Question: Why is the acid count in an EUV resist noisier than Poisson?

I'm modelling a chemically amplified resist based on poly(4-hydroxystyrene), exposed at 92 eV. Each absorbed photon starts an electron cascade that makes several ion pairs, and each pair may or may not produce an acid. I first treated the acids as independent events, so that the variance of their number equals the mean. But acids from one photon arrive together, so that can't be right. On the other hand, the number of pairs per photon fluctuates less than a Poisson number would. How do these effects combine, and what spread do I get for a small piece of the film?

Answer:

The variance-to-mean ratio of the acid count A is

Var(A)/⟨A⟩ = 1 − p + pF + pN.

Here N is the mean number of ion pairs per absorbed photon, F is the Fano factor of that number, and p is the probability that a pair gives an acid. The problems below build this up one random step at a time.

Notation and premises

• An ion pair is an ejected electron together with the positive charge it leaves behind.
• n is the random number of pairs from one absorbed photon, with ⟨n⟩ = N > 0 and Var(n) = FN. This defines F.
• Each pair gives one acid with probability p > 0, or none, independently of all other pairs. The supply of acid generator is therefore taken as undepleted.
• Different photons act independently and follow the same statistics.
• The volume V contains whole cascades: whatever starts in V stays in V, and nothing enters from outside.
• X is the number of acids from one absorbed photon, M the number of photons absorbed in V, and A the total number of acids in V.

Problem 1. From pairs to acids, for one photon

Find ⟨X⟩ and ⟨X²⟩.

Solution. First hold n fixed. X is then a sum of n independent yes/no variables, each with mean p and variance p(1 − p). Hence

⟨X | n⟩ = pn,
Var(X | n) = p(1 − p)n,
⟨X² | n⟩ = p(1 − p)n + p²n².

Now average over n. The definition of F gives ⟨n²⟩ = Var(n) + N² = FN + N², so

⟨X⟩ = pN,
⟨X²⟩ = p(1 − p)N + p²(FN + N²).

Subtracting ⟨X⟩² leaves the single-photon variance

Var(X) = p(1 − p)N + p²FN.

The first term comes from the chance conversion of pairs, the second from the fluctuating number of pairs.

Problem 2. Is the number of absorbed photons Poisson?

The number J of photons that fall on the surface of V is Poisson with mean μ. Each is absorbed in V with probability η, independently of the others. Find the distribution of M.

Solution. To absorb m photons, at least m must arrive. Summing over the number j that do,

P(M = m) = Σ_{j≥m} [e^(−μ) μ^j / j!] · [j! / (m!(j − m)!)] η^m (1 − η)^(j−m).

The factor j! cancels. With i = j − m,

P(M = m) = e^(−μ) (ημ)^m / m! · Σ_{i≥0} [(1 − η)μ]^i / i!.

The remaining sum is e^((1−η)μ), so

P(M = m) = e^(−ημ) (ημ)^m / m!.

M is Poisson with mean λ = ημ, and therefore Var(M) = λ. Incomplete absorption lowers the mean but keeps the Poisson form.

Problem 3. The total acid count

Combine the first two results to find Var(A)/⟨A⟩.

Solution. For fixed M, A is the sum of M independent copies of X:

⟨A | M⟩ = M⟨X⟩,
Var(A | M) = M Var(X).

The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

Var(A) = ⟨M⟩ Var(X) + ⟨X⟩² Var(M)
= λ [Var(X) + ⟨X⟩²]
= λ⟨X²⟩.

The equality of Var(M) and ⟨M⟩ is what lets the two terms merge into a second moment. Since ⟨A⟩ = λ⟨X⟩,

Var(A)/⟨A⟩ = ⟨X²⟩/⟨X⟩
= [p(1 − p)N + p²FN + p²N²] / (pN)
= 1 − p + pF + pN.

This is the stated result. Call the ratio Φ. The dose has dropped out: with N, F and p fixed, more photons raise the variance and the mean by the same factor.

Problem 4. Where does the excess over Poisson come from?

Show that Φ is never below 1, and interpret Φ − 1.

Solution. Rearranging the result gives

Φ − 1 = p(N + F − 1).

The mean number of ordered pairings of two different ion pairs from one photon is

⟨n(n − 1)⟩ = FN + N² − N = N(N + F − 1).

Therefore

Φ = 1 + p⟨n(n − 1)⟩/N.

Since n is a whole number, n(n − 1) cannot be negative, and so Φ ≥ 1. Equality requires that no photon makes more than one pair.

For the interpretation, multiply the numerator and denominator of the last fraction by p:

Φ − 1 = p²⟨n(n − 1)⟩/(pN).

The numerator is the expected number of ordered pairings of two different acids from the same photon. The denominator is the expected number of acids from that photon. So Φ − 1 is the average number of "siblings" per acid, meaning other acids that owe their existence to the same photon.

This settles the conflict in your question. A small F reduces the excess, but it cannot turn the total count sub-Poissonian, because the photons themselves arrive at random.

Problem 5. Does a larger Φ mean a noisier exposure?

Find the relative variance Var(A)/⟨A⟩² at fixed λ, and determine how it and Φ change with p.

Solution. Divide Φ by ⟨A⟩ = λpN:

Var(A)/⟨A⟩² = (1/λ) [1 + F/N + (1 − p)/(pN)].

The three terms in the bracket belong to photon arrival, the number of pairs in the cascade, and the conversion of pairs to acids, in that order.

At fixed N, F and λ, the derivative of the relative variance with respect to p is

−1/(λNp²),

which is negative. The derivative of Φ is N + F − 1, which Problem 4 shows to be non-negative. Better conversion thus lowers the relative noise even when it raises Φ. The ratio Φ measures how strongly the acids are bunched; the relative variance measures how reproducible their number is.

At p = 1 the conversion term vanishes and the relative variance is (1 + F/N)/λ. What then remains is set by the photons and the cascade.

Problem 6. A model poly(4-hydroxystyrene) resist at 92 eV

Take a film of thickness 40 nm and a square of side 50 nm on it. The incident dose is 300 J/m² at normal incidence. The following parameters are assumed for the model:

• absorption coefficient a = 0.005 nm⁻¹, with no reflection at either surface;
• conversion probability p = 0.4;
• pair-number probabilities P(4) = 0.4, P(3) = P(5) = 0.2 and P(2) = P(6) = 0.1.

All premises listed at the start apply to this piece of film. Find the mean acid count, its standard deviation, and the error made by treating the acids as independent.

Solution.

Step 1: the cascade. The distribution of n is symmetric about 4, so N = 4. Its variance is

Var(n) = 2·P(3)·1² + 2·P(2)·2² = 1.2,

which gives F = Var(n)/N = 0.30. The mean photon energy spent per pair is 23 eV.

Step 2: the photons. The mean number of incident photons is the dose times the area, divided by the photon energy:

μ = 5.088 × 10⁴.

By the Beer–Lambert law the absorbed fraction is

η = 1 − exp(−at) = 0.181,

where t is the film thickness. The mean number of absorbed photons is then

λ = ημ = 9223.

Step 3: the acids. The mean acid count is

⟨A⟩ = λpN = 1.476 × 10⁴.

The variance-to-mean ratio is

Φ = 1 − p + pF + pN
= 0.60 + 0.12 + 1.6
= 2.32.

On average, an acid in this model has 1.32 siblings.

Step 4: the spread. The standard deviation is

σ = √(Φ⟨A⟩) = 185,

or 1.25 % of the mean. Independent acids with the same mean would give √⟨A⟩ = 121, or 0.823 %. That estimate is too small by a factor √Φ = 1.52. Put differently, the acids fluctuate relative to their mean like 6361 independent events.

Step 5: the noise budget. The bracket from Problem 5 has these terms:

Photon arrival: 1
Pair number, F/N: 0.075
Conversion, (1 − p)/(pN): 0.375
Sum: 1.45

Photon arrival is the largest contribution, followed by conversion and then by the pair number.

The conversion probability p is varied in the plot of the relative standard deviation, with λ = 9223, N = 4.0 and F = 0.30 held fixed. The full result falls with p and at p = 1 reaches the level set by the photons and the cascade alone. The estimate for independent acids drops below that level, and its relative error grows as conversion improves.

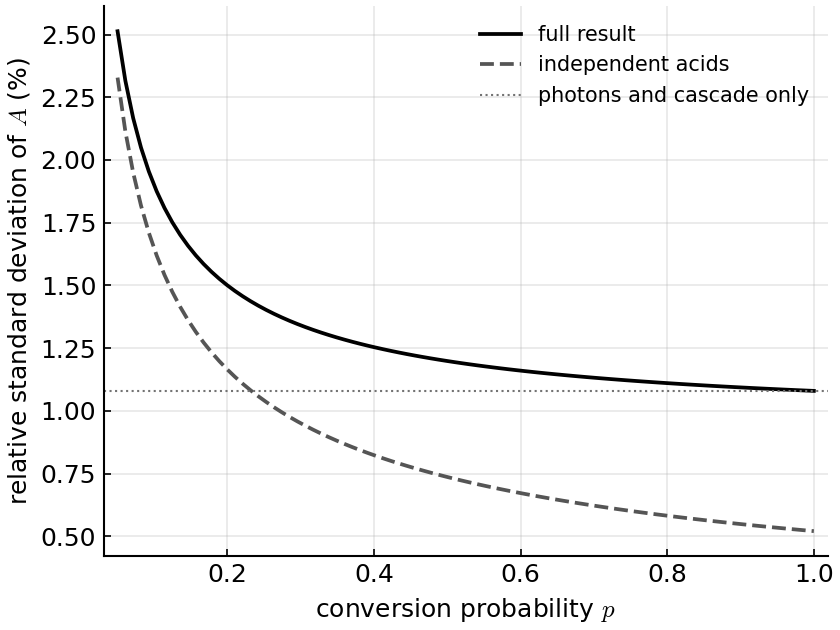

If p were raised to 1 with everything else unchanged, Φ would rise to 4.30, while the relative standard deviation would fall to 1.08 %. For the original parameters, the answer for this piece of the model film is A = 1.476 × 10⁴ ± 185 acids, where ± denotes one standard deviation.